INFORMATION LOSS FROM ONE-BIT OVERSAMPLING: MARGIN COMMENTS

The statement under comment:

"A total exposure A is spread evenly over K samples with a one-electron threshold. The Cramér–Rao variance for A is K[exp(A/K) − 1]. It exceeds the ideal photon-counting variance A by the factor (K/A)[exp(A/K) − 1], which is about 1 + (A/K)/2 for large K at fixed A."

The comments take the phrases in turn. A model with two frames then reproduces the factor for a pixel with A = 500 electrons over K = 1000 binary frames.

[1] At "total exposure A"

A is the mean number of photoelectrons that the pixel collects in the whole exposure. It is a parameter to be estimated, and the number N of electrons that arrive is a random variable with mean A. Electron numbers are treated as pure numbers.

The premises are these. Electrons arrive as a Poisson process of constant rate. The exposure is cut into K frames of equal length, without gaps, and each frame starts with an empty pixel. There are no dark electrons. The readout returns bit 0 for no electron and bit 1 for one or more, without error.

Counts of a Poisson process in disjoint intervals are independent. The frame counts n₁, …, n_K are therefore independent Poisson variables, each with mean λ = A/K.

[2] At "ideal photon-counting variance A"

Suppose first that every frame reports its full count. The joint probability is the product of K Poisson factors:

P = exp(−A) (A/K)^N / (n₁! … n_K!), with N = n₁ + … + n_K.

The score is the derivative of ln P with respect to the parameter, here N/A − 1. The Fisher information is the mean square of the score, which is Var(N)/A² = 1/A. The estimator N has mean A and variance A, so it reaches the reciprocal of this information.

K has dropped out. Cutting the exposure into frames costs nothing as long as the counts are kept; the loss comes from reducing each count to a bit.

[3] At "Cramér–Rao variance"

Let T be an estimator, s the score and I the Fisher information of the data. Differentiating the mean of T with respect to A gives

d⟨T⟩/dA = ⟨T s⟩ = Cov(T, s),

because the score has mean zero. If ⟨T⟩ follows A with slope 1 at the exposure considered, the covariance is 1. The Cauchy–Schwarz inequality then gives Var(T) ≥ 1/I. "Cramér–Rao variance" means this lower bound 1/I. The slope condition is needed at one exposure, a point that matters in comment [8].

[4] At "one-electron threshold"

A frame returns 0 with probability q = exp(−λ) and 1 with probability p = 1 − q. Since dp/dλ = q and dq/dλ = −q, the information of one bit about λ is

J = q²/p + q²/q = q(q + p)/p = q/p = 1/(exp λ − 1).

The full count of the same frame carries 1/λ, by comment [2] with K = 1.

[5] At "K[exp(A/K) − 1]"

Two powers of K meet here. Independent frames add their information, so K bits carry K J about λ. The wanted parameter is A = Kλ, and dλ/dA = 1/K enters the information squared:

I = K J / K² = 1 / (K[exp(A/K) − 1]).

The reciprocal is K²[exp(A/K) − 1]/K, or K[exp(A/K) − 1]. Division by A gives the factor

f = (K/A)[exp(A/K) − 1] = (exp λ − 1)/λ.

It depends on A and K through their ratio alone. This is why a very small model can carry the full result.

[6] The smallest model: two frames

One frame has no spreading to show, so take K = 2. Let the total exposure be A, write q = exp(−A/2), and let M be the number of frames that return 1. The probability of a bit pattern depends on the pattern through M, so M carries all the information. The three outcomes are:

M = 0: probability q², score −1
M = 1: probability 2q(1 − q), score (r − 1)/2
M = 2: probability (1 − q)², score r

Here r = q/(1 − q). The scores follow from dq/dA = −q/2.

Multiply each squared score by its probability and add. The outer outcomes give q² each. With r − 1 = (2q − 1)/(1 − q), the middle one gives q(2q − 1)²/[2(1 − q)]. The sum is

I = [4q²(1 − q) + q(2q − 1)²] / [2(1 − q)] = q/[2(1 − q)] = 1/(2[exp(A/2) − 1]).

This is the general formula at K = 2, obtained by listing outcomes, without adding information frame by frame.

[7] The model in numbers

Give each of the two frames the same mean as a frame of the large pixel, λ = 0.500. The model then has a total exposure of 1 electrons.

M = 0: probability 0.368, score −1
M = 1: probability 0.477, score 0.271
M = 2: probability 0.155, score 1.54

The information is 0.7707 and its reciprocal, the Cramér–Rao variance, is 1.297. Full counting in the same two frames has variance 1. The factor is thus f = 1.297.

If the same exposure goes into a single binary frame, the general formula with K = 1 gives 1.718. One cut through the exposure has lowered the factor from this value to that of the two-frame model.

[8] Can the bound be reached?

Yes, at any chosen exposure A₀ > 0. Let p₀ and q₀ be the bit probabilities there, and take

T = A₀ + (M − K p₀)/q₀.

M is binomial with mean Kp, and d(Kp)/dA = q, so ⟨T⟩ equals A₀ at A = A₀ and has slope 1 there. The variance at that exposure is

K p₀ q₀ / q₀² = K p₀/q₀ = K[exp(A₀/K) − 1],

which is the bound itself, for every K ≥ 1.

In the two-frame model with A₀ = 1, the estimator takes the values −0.297, 1.35 and 3 for M = 0, 1 and 2. The first is negative although an exposure cannot be; the bound does not require estimates to lie in the physical range.

Away from A₀ the mean is

⟨T⟩ = A₀ + K[1 − exp(−(A − A₀)/K)].

Since 1 − exp(−u) < u for u ≠ 0, this lies below A at every other exposure. The estimator is tuned to A₀.

[9] Is there an estimator without bias at all exposures?

No. In the two-frame model, the mean of any estimator with finite values is a polynomial in q of degree at most 2, because each pattern probability is such a polynomial. A polynomial is bounded on 0 < q < 1. The exposure A = −2 ln q grows without bound as q → 0, so the two cannot agree for all A. With K frames the degree is at most K and the argument is the same.

The bound in the statement is therefore a local one: it limits estimators that follow A with slope 1 at the exposure in question, and comment [8] supplies one that meets it.

[10] Where does the information go?

The score of a full frame count with respect to λ is n/λ − 1. The score of the bit is the mean of this quantity over all counts that give the same bit. The law of total variance then splits the full information 1/λ into the part J kept by the bit and the mean variance left inside each bit value.

Bit 0 means n = 0, so nothing is left inside it. The whole loss sits in frames that return 1, where one electron and several look alike:

loss per frame = p Var(n | n ≥ 1)/λ² = 1/λ − 1/(exp λ − 1).

To obtain the right side, use ⟨n | n ≥ 1⟩ = λ/p and ⟨n² | n ≥ 1⟩ = (λ + λ²)/p. At λ = 0.500, a frame that returns 1 holds 1.27 electrons on average. The fraction of the information kept is 1/f = 0.771.

[11] The bit count fluctuates less than N. Why is it worse?

For the large pixel, the mean number of frames that return 1 is Kp = 393, and the variance of M is Kpq = 239. This is less than the Poisson variance 500 of N. The inequality holds for every λ > 0, since pq < p < λ.

The smaller scatter is no gain, because M also responds less to a change in exposure: its slope is dM̄/dA = q = 0.607, with M̄ = Kp, while the mean of N has slope 1. Referred to the exposure, the variance is Kpq/q² = Kp/q = 649. Dividing by the squared slope turns the apparent gain into the loss.

[12] At "about 1 + (A/K)/2 for large K"

Expanding the exponential gives

f = 1 + λ/2 + λ²/6 + …, with λ = A/K.

All coefficients are positive. Hence f exceeds 1 for every λ > 0, falls as K grows at fixed A, and lies above the short form 1 + (A/K)/2.

The plot below shows f and the short form against λ, with the large pixel marked at λ = 0.500. The two curves nearly coincide at small λ and separate as λ grows: at λ = 2 the full factor is 3.19, while the short form gives only 2.

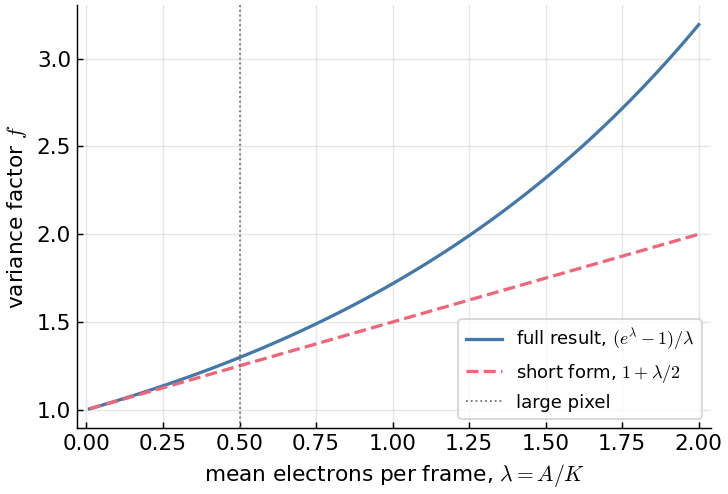

The words "at fixed A" carry weight. If A grows in proportion to K, then λ stays constant and f does not approach 1, however many frames are used. The added variance tells the same story: K[exp(A/K) − 1] − A tends to zero as (A²/K)/2 at fixed A, and grows in proportion to K at fixed λ.

[13] The model beside the general statement

Two frames, listed outcome by outcome:
exposure 1; ideal variance 1; one-bit variance 1.297; factor 1.297

The large pixel, from the general formula:
exposure 500; ideal variance 500; one-bit variance 648.7; factor 1.297

Both variances scale with the number of frames at fixed λ, and the factors coincide. The short form gives 1.250 for both. In standard deviations, the large pixel goes from 22.4 electrons with full counting to 25.5 electrons with bits.

The formula also answers the design question. Let the one-bit variance exceed the ideal one by at most a fraction 0.01. Solving (exp λ − 1)/λ = 1 + 0.01 gives λ = 0.01987. At A = 500 electrons this requires K ≥ A/λ = 2.517 × 10⁴ frames, against 2.500 × 10⁴ from the short form. The short form asks for too few frames, as its place below f in comment [12] implies.